Macropore depth under HF diffusion in concentrated electrolyte

PROBLEM

A model n-type silicon wafer carries a regular pattern of pore sites. Under anodic bias and backside illumination, straight pores grow from these sites into the wafer. The electrolyte is concentrated, so the tip current density is high when the pores start, and the HF consumed at the tips has to diffuse down the pores.

Given conditions:
• HF concentration in the bath and at the pore mouths: c₀ = 0.01 mol/cm³
• initial tip current density: J₀ = 0.5 A/cm²
• fraction of the wafer area occupied by pores: p = 0.2
• target depth: 300 µm

Assumed parameters of the model:
• diffusion coefficient of HF in the pore: D = 2 × 10⁻⁵ cm²/s
• dissolution valence (elementary charges passed per dissolved Si atom): n = 2.6
• molar density of the solid silicon: ρ = 0.083 mol/cm³

Premises:
1. The tip current density, counted per unit of pore cross-section, follows J = K c^(3/2), where c is the HF concentration at the tip and K is constant. The illumination is adjusted so that the tips receive this current.
2. The cross-section of a pore is constant along its length and in time. The walls neither dissolve nor carry current.
3. Dissolved HF is treated as one species that moves by diffusion alone. Its profile is quasi-steady: at each depth, the flux is the same at every position in the pore.
4. The temperature is constant, and the pores have zero depth at t = 0.
5. Silicon leaves as SiF₆²⁻ through a mixture of two reactions, where h⁺ is a hole:
 Si + 6 HF + 2 h⁺ → SiF₆²⁻ + H₂ + 4 H⁺
 Si + 6 HF + 4 h⁺ → SiF₆²⁻ + 6 H⁺

(a) Derive the relation between depth l and time t, with the tip concentration as parameter.
(b) Find the tip concentration, the tip current density and the elapsed time at the target depth.
(c) Find the depth reached after 5400 s.
(d) Find the wafer current density that must be supplied as the pores deepen, and the charge passed per wafer area up to the target depth.
(e) Find how much time is saved if K is doubled while c₀, D, n and ρ stay the same. Is there a lower bound on the time that no increase of K can overcome?

SOLUTION

(a) The depth-time law

Both reactions consume m = 6 HF per Si atom, so m does not depend on their proportions. The proportions set n: if a fraction x of the atoms takes the four-hole path, then n = 2 + 2x, and the assumed n corresponds to x = 0.30.

A tip current density J dissolves J/(nF) moles of silicon per unit area and time, where F is the Faraday constant. The tip therefore consumes HF at the rate mJ/(nF).

Count the flux as positive from the mouth towards the tip. In the quasi-steady state the flux is uniform, so the concentration falls linearly from c₀ to c over the length l, and the flux is D(c₀ − c)/l. Supply equals consumption:

D(c₀ − c)/l = mKc^(3/2)/(nF).

Let u = c/c₀. Solving for l gives

l = l₀ [u^(−3/2) − u^(−1/2)], l₀ = nFD/(mKc₀^(1/2)).

Since J₀ = Kc₀^(3/2), the length scale can also be written l₀ = nFDc₀/(mJ₀).

The tip advances at the speed J/(nFρ), hence

dl/dt = v₀u^(3/2), v₀ = J₀/(nFρ).

The integration is simpler with w = 1/u, which equals 1 at the start. In this variable

l = l₀ [w^(3/2) − w^(1/2)],
dl/dw = (l₀/2) [3w^(1/2) − w^(−1/2)].

The derivative is positive for w ≥ 1, so each depth belongs to one value of w. Dividing by dl/dt = v₀w^(−3/2) gives

dt/dw = (l₀/v₀)(3w² − w)/2.

Integration from 1 to w, with t = 0 at w = 1, yields

t = (l₀/v₀) [(w³ − 1)/2 − (w² − 1)/4],

or, in terms of the tip concentration,

t = (l₀/v₀) [(u⁻³ − 1)/2 − (u⁻² − 1)/4].

Together with l(u), this is the depth-time law in parametric form.

(b) Reaching the target depth

The length scale is

l₀ = nFDc₀/(mJ₀)
 = (2.6 × 96485 C/mol × 2 × 10⁻⁵ cm²/s × 0.01 mol/cm³) / (6 × 0.5 A/cm²)
 = 0.0167 cm = 167 µm.

The units reduce correctly: the numerator is in C/(cm s) = A/cm, and division by A/cm² leaves cm.

The initial speed is

v₀ = J₀/(nFρ)
 = (0.5 A/cm²) / (2.6 × 96485 C/mol × 0.083 mol/cm³)
 = 2.40 × 10⁻⁵ cm/s = 0.240 µm/s.

The time scale is l₀/v₀ = 696 s.

At the target depth, l/l₀ = 1.794. The equation

w^(3/2) − w^(1/2) = 1.794

has the root w = 2.207, so u = 0.4530. Therefore

c = uc₀ = 0.00453 mol/cm³,
J = J₀u^(3/2) = 0.152 A/cm².

The elapsed time follows from the time law:

t = 696 s × [(w³ − 1)/2 − (w² − 1)/4] = 2720 s.

At the constant speed v₀, the same depth would take l/v₀ = 1250 s. HF depletion thus lengthens the etch by a factor of 2.18.

The linear profile also gives the HF held in the pore. Per unit cross-section it is l(c₀ + c)/2, while the HF consumed up to that depth is mρl. Their ratio,

(c₀ + c)/(2mρ) = 0.0146,

is below one fiftieth at the target depth. The inventory of the pore is therefore small compared with the total amount consumed.

(c) Depth after a given time

Now t is known and w is sought. Multiplying the time law by 4v₀/l₀ and collecting terms gives the cubic

2w³ − w² − 1 = 4v₀t/l₀.

The left side is zero at w = 1 and has the derivative 6w² − 2w, which is positive for w ≥ 1. There is thus one root in this range for each positive time.

For t = 5400 s the right side is 31.01, and the root is w = 2.698. The depth is

l = 167 µm × [w^(3/2) − w^(1/2)] = 467 µm.

The tip concentration has then fallen to 0.00371 mol/cm³.

(d) Wafer current and charge

All the current passes through the pore tips, which occupy the fraction p of the wafer area. The current density per wafer area is therefore

j = pJ₀u^(3/2).

It starts at 100 mA/cm². Solving the depth equation at three depths gives the following program:

• l = 100 µm: t = 591 s, j = 55.0 mA/cm²
• l = 200 µm: t = 1510 s, j = 39.0 mA/cm²
• l = 300 µm: t = 2720 s, j = 30.5 mA/cm²

The charge needs no separate time integration. Since J = nFρ dl/dt, the integral of pJ over time is

Q = pnFρl
 = 0.2 × 2.6 × 96485 C/mol × 0.083 mol/cm³ × 0.0300 cm
 = 125 C/cm².

At fixed p, n and ρ, the charge is proportional to depth, whereas the time also depends on the supply of HF.

(e) What a higher tip current can gain

Doubling K at fixed c₀ doubles J₀. Then l₀ is halved, v₀ is doubled, and the time scale l₀/v₀ falls to one quarter. The scaled depth l/l₀ doubles to 3.588, for which w = 3.053. The time law gives

t = (696 s / 4) × [(w³ − 1)/2 − (w² − 1)/4] = 2030 s.

This saves 694 s. The new time is 74.5 % of the time found in (b), although the initial speed has doubled.

To find the lower bound, square the depth law:

(l/l₀)² = w³ − 2w² + w.

Subtracting half of this from v₀t/l₀ leaves

v₀t/l₀ − (l/l₀)²/2 = (3w + 1)(w − 1)/4.

The right side is positive for w > 1. Hence, for every positive depth,

t > l²/(2l₀v₀) = mρl²/(2Dc₀).

The product l₀v₀ = Dc₀/(mρ) contains neither K nor n, so the bound is independent of the tip kinetics. It is the time obtained when the tip concentration is set to zero, for then mρ dl/dt = Dc₀/l.

As K increases at fixed depth, l/l₀ and w grow without limit. The remainder grows as w², while (l/l₀)²/2 grows as w³, so the time approaches the bound. For the target depth,

mρl²/(2Dc₀)
 = (6 × 0.083 mol/cm³ × (0.0300 cm)²) / (2 × 2 × 10⁻⁵ cm²/s × 0.01 mol/cm³)
 = 1120 s.

Within the model, no increase of K alone can bring the pores to the target depth in less than this time. The bound is lowered by raising Dc₀, the product that sets the largest diffusive supply at a given depth.

The elapsed time t is plotted against the depth l for the original K and for K doubled, together with the lower bound, with c₀ = 0.01 mol/cm³, D = 2 × 10⁻⁵ cm²/s, n = 2.6 and ρ = 0.083 mol/cm³ held fixed. Both etching curves stay above the bound, and doubling K closes only part of the gap.

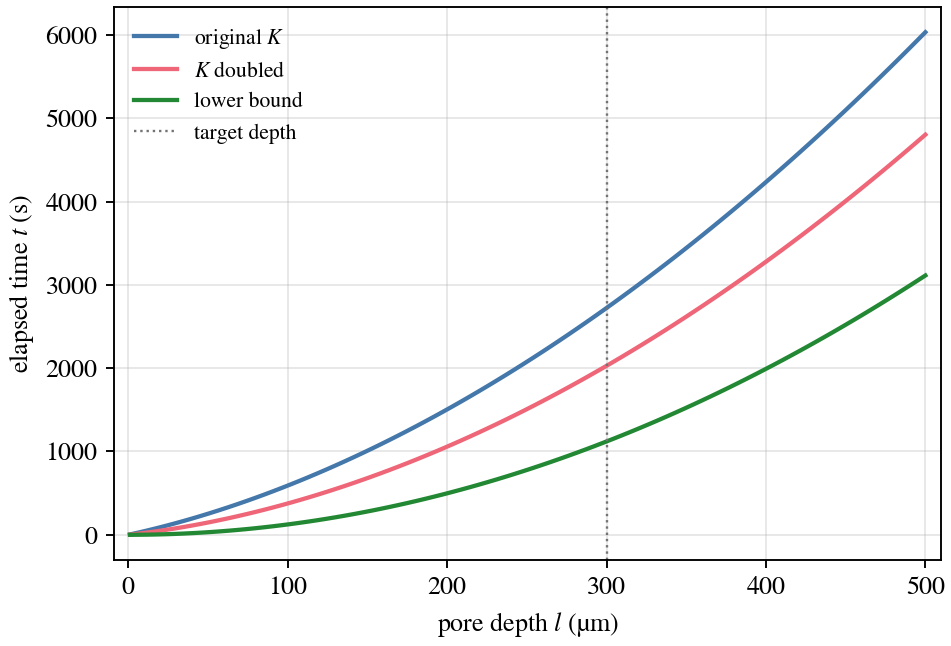

